Question: How should I split my capacitors between thicknesses to get the best effective work function?

I can make 20 TiN/HfO₂ capacitors with an equivalent oxide thickness (EOT) anywhere from 1 nm to 3 nm. I want to plot the flat-band voltage V_FB against EOT, fit a straight line, and take the effective work function of the gate from the intercept. Suppose every reading has the same independent noise σ. Should I put half of the capacitors at each end, favour one end, or spread them over the range? And what error bar do I get?

Answer

Use the two ends of the range and put more capacitors at the thin end. With n₁ capacitors at EOT x₁ and n₂ at the larger EOT x₂, and with N = n₁ + n₂ fixed, the variance of the intercept is least when

n₁/n₂ = x₂/x₁,

and the standard error of the intercept is then

σ (x₁ + x₂) / [(x₂ − x₁) √N].

Here is the derivation, starting from the electrostatics that gives the intercept its meaning.

1. Premises and conventions

(a) Each capacitor is a planar stack of linear dielectric layers between a metal gate and a semiconductor. Layer j has thickness tⱼ and absolute permittivity εⱼ. The EOT is x = ε_ox Σ tⱼ/εⱼ, where ε_ox is the absolute permittivity of SiO₂, taken as the reference.

(b) A fixed charge Q_f per unit area lies at the semiconductor interface. The dielectric holds no other net charge. Dipole layers at the interfaces add potential steps whose sum is Δ, counted positive when they raise the electrostatic potential of the gate side.

(c) The metal work function Φ_m, the semiconductor work function Φ_s, Δ and Q_f are the same for all capacitors, whatever their thickness. Work functions are energies, q is the positive elementary charge, and Φ_s is known. The gate voltage is measured relative to the semiconductor.

(d) The EOTs are known without error, and 0 < x₁ < x₂.

(e) Each capacitor supplies one reading of V_FB. The errors of the readings are independent, have zero mean, and have the same variance σ² at every thickness. No particular shape of their distribution is assumed.

2. Why the intercept gives the work function

At flat band the semiconductor carries no space charge and no field. By Gauss's law the electric displacement throughout the dielectric is then Q_f, counted from the semiconductor towards the gate. The field in layer j is Q_f/εⱼ, so the potential changes across that layer by −Q_f tⱼ/εⱼ. Adding the layers and the dipole steps, the gate potential minus the semiconductor potential is

Δ − Q_f Σ tⱼ/εⱼ = Δ − Q_f x/ε_ox.

The applied voltage is the Fermi level of the semiconductor minus that of the metal, divided by q. Each Fermi level lies one work function below the local vacuum level, and the vacuum level changes by −q times the change in potential. Hence

V_FB = (Φ_m − Φ_s)/q + Δ − Q_f x/ε_ox.

Define the effective work function as Φ_eff = Φ_m + qΔ. The flat-band voltage is then a straight line in x:

V_FB = a + b x, with a = (Φ_eff − Φ_s)/q and b = −Q_f/ε_ox.   (1)

Thus Φ_eff = Φ_s + qa. Since Φ_s is known, the standard error of Φ_eff is q times that of the intercept a.

3. The fitted intercept and its variance

Take n₁ ≥ 1 readings at x₁ and n₂ ≥ 1 readings at x₂, and call the two group means U₁ and U₂. Within a group the deviations from the mean sum to zero, so the sum of squared residuals about a trial line a + bx splits into

S = S₀ + n₁ (U₁ − a − b x₁)² + n₂ (U₂ − a − b x₂)².

Here S₀ is the sum of squared deviations of the readings from their own group means, and it does not depend on a or b. S is least when both brackets vanish, so the least-squares line passes through the two group means. Solving those two linear equations gives the estimates

â = (x₂ U₁ − x₁ U₂)/(x₂ − x₁),
b̂ = (U₂ − U₁)/(x₂ − x₁).   (2)

By (1) and premise (e), the expectation of U₁ is a + bx₁ and that of U₂ is a + bx₂. Inserting these in (2) returns a and b, so both estimates are unbiased.

The two means are independent and have variances σ²/n₁ and σ²/n₂. Variances of independent terms add, each multiplied by the square of its coefficient, so

Var(â) = σ² (x₂²/n₁ + x₁²/n₂)/(x₂ − x₁)².   (3)

The error of the thin group enters with the larger factor x₂, and the error of the thick group with the smaller factor x₁. At equal group sizes the thin group therefore contributes more to the variance.

4. The minimum

Let p = n₁/N be the fraction of capacitors at the thin end. For now treat it as a continuous variable between 0 and 1, and define

p₀ = x₂/(x₁ + x₂), so that 1 − p₀ = x₁/(x₁ + x₂).

Put n₁ = Np, n₂ = N(1 − p), x₂ = p₀(x₁ + x₂) and x₁ = (1 − p₀)(x₁ + x₂) into the first bracket of (3). This gives

Var(â) = s₀² [p₀²/p + (1 − p₀)²/(1 − p)],

where

s₀ = σ (x₁ + x₂)/[(x₂ − x₁) √N].   (4)

Now write p₀ = p + δ and expand the two terms in the square bracket:

p₀²/p = p + 2δ + δ²/p,
(1 − p₀)²/(1 − p) = (1 − p) − 2δ + δ²/(1 − p).

The terms linear in δ cancel in the sum, and 1/p + 1/(1 − p) = 1/[p(1 − p)]. Therefore

Var(â) = s₀² {1 + (p − p₀)²/[p(1 − p)]}.   (5)

The second term in the braces is zero at p = p₀ and positive at every other p between 0 and 1. The minimum is therefore global and unique, and it lies at

n₁ = N x₂/(x₁ + x₂), n₂ = N x₁/(x₁ + x₂), that is, n₁/n₂ = x₂/x₁.   (6)

At this allocation the standard error of the intercept is s₀, and that of Φ_eff is q s₀.

If (6) does not give whole numbers, consider the bracket of (3) as a function of n₁, namely f(n₁) = x₂²/n₁ + x₁²/(N − n₁). Its second derivative, 2x₂²/n₁³ + 2x₁²/(N − n₁)³, is positive, so f falls up to n₁ = Np₀ and rises beyond it. The best whole number is thus one of the two neighbours of Np₀. Evaluate (3) for those neighbours that leave at least one capacitor in each group, and take the smaller variance. By (5), the standard error then exceeds s₀.

5. Intermediate thicknesses cannot do better

Let capacitor i have any EOT ξᵢ between x₁ and x₂, with reading Vᵢ. Consider any estimate that is linear in the readings, â = Σ wᵢVᵢ, which includes the least-squares intercept. Its expectation is a Σ wᵢ + b Σ wᵢξᵢ. For it to be unbiased for all a and b, the weights must satisfy

Σ wᵢ = 1 and Σ wᵢξᵢ = 0.

Its variance is σ² Σ wᵢ². Introduce the numbers

uᵢ = (x₁ + x₂ − 2ξᵢ)/(x₂ − x₁),

which run from +1 at the thin end to −1 at the thick end, so that Σ uᵢ² ≤ N. The two conditions on the weights give

Σ wᵢuᵢ = (x₁ + x₂)/(x₂ − x₁).

By the Cauchy–Schwarz inequality,

(Σ wᵢuᵢ)² ≤ (Σ wᵢ²)(Σ uᵢ²) ≤ N Σ wᵢ².

Multiplying by σ²/N yields Var(â) ≥ s₀². Under premises (a) to (e), no placement of N capacitors in the range and no linear unbiased estimate can beat (4).

Equality needs two things. Every uᵢ² must equal 1, which puts every capacitor at an end of the range. The weights must also be proportional to the uᵢ, so they have one magnitude and opposite signs at the two ends. The condition Σ wᵢξᵢ = 0 then reads n₁x₁ = n₂x₂, which is (6) again.

6. Comparison with an equal split

Setting p = 1/2 in (5) gives

Var(â)/s₀² = 1 + [(x₂ − x₁)/(x₂ + x₁)]².   (7)

At fixed p the variance is proportional to 1/N, so (7) is also the factor by which an equal split must enlarge N to reach the same precision.

The better intercept is paid for in the slope, which by (1) measures the fixed charge. From (2),

Var(b̂) = σ² (1/n₁ + 1/n₂)/(x₂ − x₁)² = σ²/[N p(1 − p)(x₂ − x₁)²].   (8)

This is least at p = 1/2, where p(1 − p) is largest. At p = p₀ the slope variance exceeds that least value by the factor (x₁ + x₂)²/(4x₁x₂).

7. Your capacitors

Take N = 20, x₁ = 1 nm and x₂ = 3 nm. Model the TiN/HfO₂ stacks by premises (a) to (e), with an assumed noise of σ = 10 mV per capacitor. The error bars below belong to this model.

A shallow minimum of 4.47 meV at n₁ = 15 marks the best split in the plot of the standard error of Φ_eff against n₁, drawn from (3) with N, x₁, x₂ and σ held at these values. The two lower curves are the contributions of the thin and thick groups, which add in quadrature. At the equal split the thin group dominates, so moving capacitors to the thin end lowers the total until the growing error of the thick group outweighs the gain.

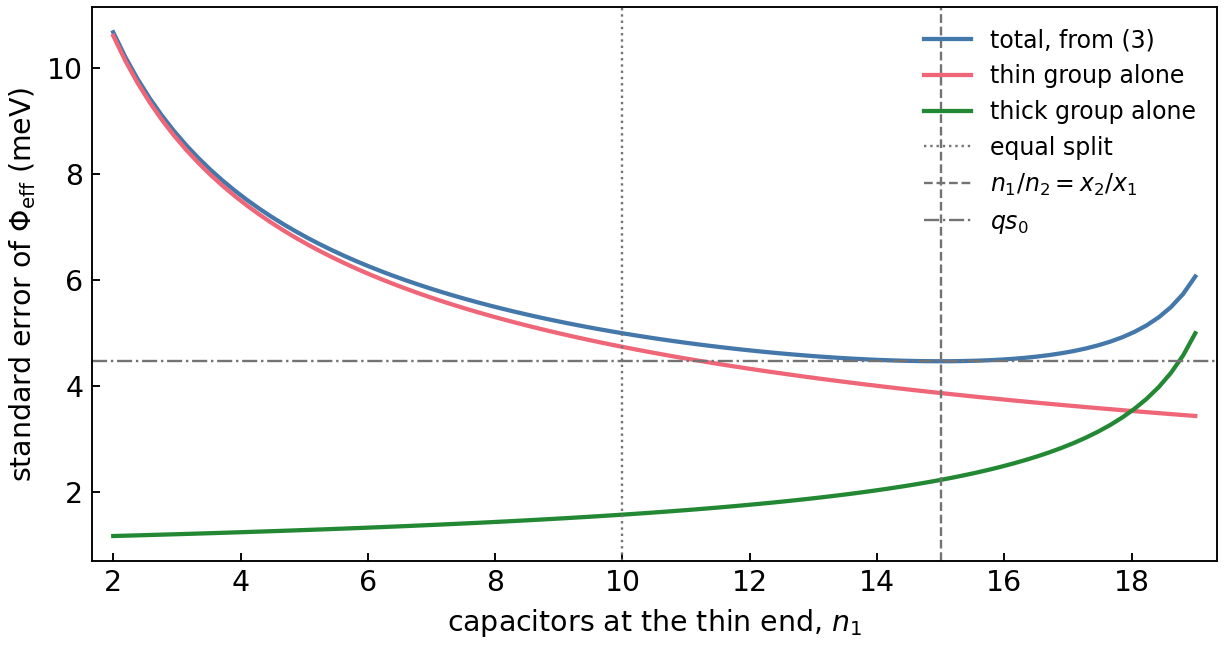

Equation (6) gives whole numbers: n₁ = 15 and n₂ = 5. By (2), each thin capacitor then enters the intercept with weight +0.10 and each thick one with weight −0.10, equal in magnitude as section 5 requires. From (3), the standard error of Φ_eff for this allocation and some others is:

10 thin, 10 thick: 5 meV
14 thin, 6 thick: 4.50 meV
15 thin, 5 thick: 4.47 meV
16 thin, 4 thick: 4.51 meV
18 thin, 2 thick: 5 meV

By (7), the equal split has 1.25 times the least variance. It would need N of at least 25 to match the best allocation, which means 26 capacitors in two equal groups. By (8), moving from the equal split to the best allocation raises the standard error of the slope from 2.24 mV/nm to 2.58 mV/nm.

For the work function, make 15 capacitors at 1 nm and 5 at 3 nm. By (4), the intercept then has a standard error of 0.447 σ, which for the assumed noise is 4.47 meV in Φ_eff.